# Localisation length of a many-mode disordered wire

## Problem

A narrow Ag line is modelled as a disordered wire between ideal leads, with an assumed number of propagating modes $N$ = 4 per spin and an assumed mean free path $l$ = 8 nm. All results belong to this model. Its premises:

- Electrons are non-interacting and phase coherent over the whole length $L$. Temperature is zero and the response is linear.
- Time-reversal symmetry holds and there is no spin-orbit scattering.
- The Landauer conductance is $G=G_0g$, with $G_0=2e^2/h$ and $g=\sum_nT_n$. Here $T_1\ge\dots\ge T_N$ are the eigenvalues of $t^\dagger t$, and $t$ is the transmission matrix.
- The wire consists of independent, identically distributed, weakly scattering slices of thickness $\delta L$. Moments of the slice reflection matrix $\rho$ beyond second order vanish faster than $\delta L$.
- The modes are equivalent and fully mixed: $\rho$ and $U^{\mathsf T}\rho U$ have the same distribution for every unitary $U$.
- The length $l$ is defined by the classical law $g_{\rm cl}=N/(1+L/l)$: the mean conductance of one slice agrees with it to first order in $\delta L$.

Define the localisation length $\xi$ and the typical resistance by

$$\frac{2}{\xi}=-\lim_{L\to\infty}\frac{\langle\ln g\rangle}{L},\qquad R_{\rm typ}=\frac{e^{-\langle\ln g\rangle}}{G_0},$$

where brackets denote the disorder average.

**(a)** Derive $\xi$ and the growth of the variance of $\ln g$ in a long wire.

**(b)** Evaluate $\xi$ and the classical resistance at $L=\xi$.

**(c)** Find the leading terms of the mean and standard deviation of $\ln g$ at $L_1$ = 400 nm.

**(d)** The wire is lengthened to $L_2$ = 600 nm. Using the long-wire slope of $\langle\ln g\rangle$, find the factor by which $R_{\rm typ}$ grows. Compare with the classical law.

## Solution

### 1. One slice

Time reversal makes $\rho$ symmetric. Invariance under $U=e^{i\varphi}\mathbb 1$ gives $\langle\rho_{ab}\rangle=0$ and $\langle\rho_{ab}\rho_{cd}\rangle=0$. Invariance under general $U$, with the symmetry of $\rho$, fixes the remaining second moment up to a constant $\epsilon$:

$$\langle\rho_{ab}\rho_{cd}^*\rangle=\epsilon\,(\delta_{ac}\delta_{bd}+\delta_{ad}\delta_{bc}).$$

Reflection into the same mode thus has twice the mean probability of reflection into any one other mode. The total reflection is $\langle\operatorname{tr}\rho^\dagger\rho\rangle=N(N+1)\epsilon$. The classical law gives $g_{\rm cl}=N-N\,\delta L/l$ to first order. Equating the two losses,

$$\epsilon=\frac{\delta L}{(N+1)\,l}.\tag{1}$$

### 2. Adding the slice to the wire

Let $r$ be the reflection matrix of the wire on the side facing the slice. Let $\tau$ be the transmission matrix of the slice, with $\tau^\dagger\tau=1-\rho^\dagger\rho$. Summing the multiple reflections gives

$$t'=\tau\,(1-r\rho)^{-1}\,t.$$

The polar decomposition of a symmetric unitary scattering matrix reads $t=u\sqrt T\,v$ and $r=u\sqrt{1-T}\,u^{\mathsf T}$, with $u,v$ unitary and $T=\operatorname{diag}(T_n)$. The matrix $v$ leaves the eigenvalues unchanged. The matrix $u$ is absorbed by $u^{\mathsf T}\rho u\to\rho$, which preserves the distribution. With $A=\sqrt{1-T}\,\rho$, the new eigenvalues are those of

$$T+W=\sqrt T\,(1-A^\dagger)^{-1}(1-\rho^\dagger\rho)(1-A)^{-1}\sqrt T.$$

Expand to second order in $\rho$ and use $A^\dagger A-\rho^\dagger\rho=-\rho^\dagger T\rho$:

$$W=\sqrt T\left(A+A^\dagger+A^2+A^{\dagger2}-\rho^\dagger T\rho\right)\sqrt T.$$

Average over the slice at fixed $T$. The terms $A$, $A^2$ and their adjoints have zero mean. To first order in $\epsilon$,

$$\langle W_{nn}\rangle=-\epsilon\,T_n(g+T_n),$$

$$\langle|W_{nm}|^2\rangle=\epsilon\,T_nT_m(2-T_n-T_m)(1+\delta_{nm}).\tag{2}$$

### 3. The mean conductance tends to zero

The change of $g$ is $\operatorname{tr}W$. Sum $\langle W_{nn}\rangle$ over $n$, average over the wire too, and insert (1):

$$\frac{d\langle g\rangle}{dL}=-\frac{\left\langle g^2+\sum_nT_n^2\right\rangle}{(N+1)\,l}\le-\frac{\langle g\rangle^2}{Nl}.$$

The inequality follows from $\sum_nT_n^2\ge g^2/N$ and $\langle g^2\rangle\ge\langle g\rangle^2$. Integrating from $g=N$ at $L=0$,

$$\langle g\rangle\le\frac{N}{1+L/l}.$$

The classical law is an upper bound. Since $T_n\le g$, every $T_n$ tends to zero in probability as $L\to\infty$.

### 4. Drift and diffusion of the eigenvalues

For distinct $T_n$, second-order perturbation theory gives

$$\delta T_n=W_{nn}+\sum_{m\ne n}\frac{|W_{nm}|^2}{T_n-T_m}.$$

Insert (2) and write $g=T_n+\sum_{m\ne n}T_m$:

$$\langle\delta T_n\rangle=2\epsilon\,T_n\left[-T_n+(1-T_n)\sum_{m\ne n}\frac{T_m}{T_n-T_m}\right].$$

Different diagonal elements of $\rho$ are uncorrelated, so

$$\langle\delta T_n\,\delta T_m\rangle=4\epsilon\,T_n^2(1-T_n)\,\delta_{nm}.$$

Change to $y_n=\ln T_n$. To second order, $\delta y_n=\delta T_n/T_n-(\delta T_n)^2/(2T_n^2)$. Hence

$$\langle\delta y_n\rangle=-2\epsilon\left[1+(1-T_n)\sum_{m\ne n}\frac{T_m}{T_m-T_n}\right],\tag{3}$$

$$\langle\delta y_n\,\delta y_m\rangle=4\epsilon\,(1-T_n)\,\delta_{nm}.\tag{4}$$

### 5. Long wire: part (a)

By step 3, put $1-T_n\to1$. With $2/(1-e^x)=1-\coth(x/2)$, equation (3) becomes

$$\langle\delta y_n\rangle=\epsilon\left[-(N+1)+\sum_{m\ne n}\coth\frac{y_n-y_m}{2}\right].$$

Each pair of eigenvalues repels, with a strength $|\coth|\ge1$ at any separation. Seek the long-wire solution with widely spaced $y_n$. Each of the $N-n$ lower eigenvalues then contributes $+1$ to the sum, and each of the $n-1$ higher ones contributes $-1$. The bracket equals $-2n$.

The $y_n$ become independent random walks with constant drift. By (1) and (4), to leading order in $L$,

$$\langle y_n\rangle\simeq-\frac{2nL}{(N+1)\,l},\qquad \operatorname{var}y_n\simeq\frac{4L}{(N+1)\,l}.\tag{5}$$

The mean gaps grow as $L$ and their fluctuations as $\sqrt L$, so the wide spacing is self-consistent.

Since $T_1\le g\le NT_1$, the difference $\ln g-y_1$ lies between $0$ and $\ln N$. The leading terms of $\ln g$ are therefore those of $y_1$:

$$\boxed{\langle\ln g\rangle\simeq-\frac{2L}{\xi},\qquad \operatorname{var}\ln g\simeq\frac{4L}{\xi},\qquad \xi=(N+1)\,l}\tag{6}$$

These hold under the stated premises for $L\gg\xi$. They fix the slopes in $L$ and leave additive constants undetermined.

**Check.** The determinant of the composition law in step 2 gives

$$\delta\sum_ny_n=\ln\det(1-\rho^\dagger\rho)-2\operatorname{Re}\ln\det(1-A).$$

The last term has zero mean by phase invariance. The first has mean $-N\,\delta L/l$. The rates in (5) reproduce this, since $\sum_{n=1}^N2n/[(N+1)l]=N/l$.

### 6. Numbers

**(b)** From (6),

$\xi$ = (4 + 1) × 8 nm = **40 nm**.

The resistance unit is $1/G_0=h/(2e^2)$ = 1.29 × 10⁴ Ω, and the classical resistance is

$$R_{\rm cl}(L)=\frac{1+L/l}{NG_0}.$$

At $L=\xi$, $g_{\rm cl}=N/(N+2)$ = 0.667, so $R_{\rm cl}(\xi)$ = **1.94 × 10⁴ Ω**.

**(c)** The reduced length is $L_1/\xi$ = 400 nm / 40 nm = 10. The leading terms are:

- Mean: $\langle\ln g\rangle\simeq-2L_1/\xi$ = **−20**.
- Standard deviation: $\sigma\simeq2\sqrt{L_1/\xi}$ = **6.32**.

Their ratio is $\sigma/|\langle\ln g\rangle|\simeq\sqrt{\xi/L_1}$ = 0.316. This ratio falls as $L^{-1/2}$, so $(\ln g)/L$ is self-averaging. The absolute spread grows with length: at $L_1$, one standard deviation in $\ln g$ corresponds to a factor $e^\sigma$ = 558 in conductance.

**(d)** The added length is $\Delta L=L_2-L_1$ = 200 nm. The long-wire slope of $\langle\ln g\rangle$ is $-2/\xi$, so $\ln R_{\rm typ}$ rises by

$2\Delta L/\xi$ = 2 × 200 nm / 40 nm = 10.

Hence $R_{\rm typ}(L_2)/R_{\rm typ}(L_1)=e^{2\Delta L/\xi}$ = **2.20 × 10⁴**.

The classical resistance rises from 1.65 × 10⁵ Ω to 2.45 × 10⁵ Ω, a factor $(l+L_2)/(l+L_1)$ = **1.49**.

The coherent growth is the larger. The classical resistance is linear in $L$, whereas the typical resistance of the long coherent wire doubles with each added length $(\xi/2)\ln2$ = 13.9 nm.

The coherent factor $e^{2\Delta L/\xi}$ climbs as a straight line on a logarithmic axis, while the classical factor $(l+L_2)/(l+L_1)$ barely leaves 1. Both are plotted against the final length $L_2$, with $L_1$ = 400 nm and $l$ = 8 nm held fixed. Doubling the number of modes from 4 to 8 lengthens $\xi$ from 40 nm to 72 nm and lowers the long-wire slope, whereas the classical factor does not depend on $N$.

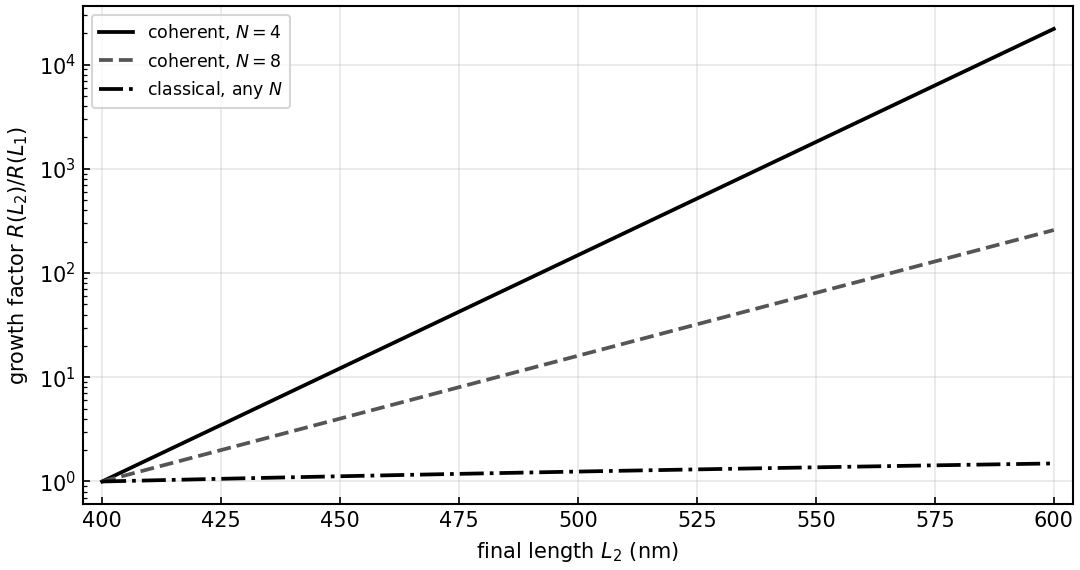

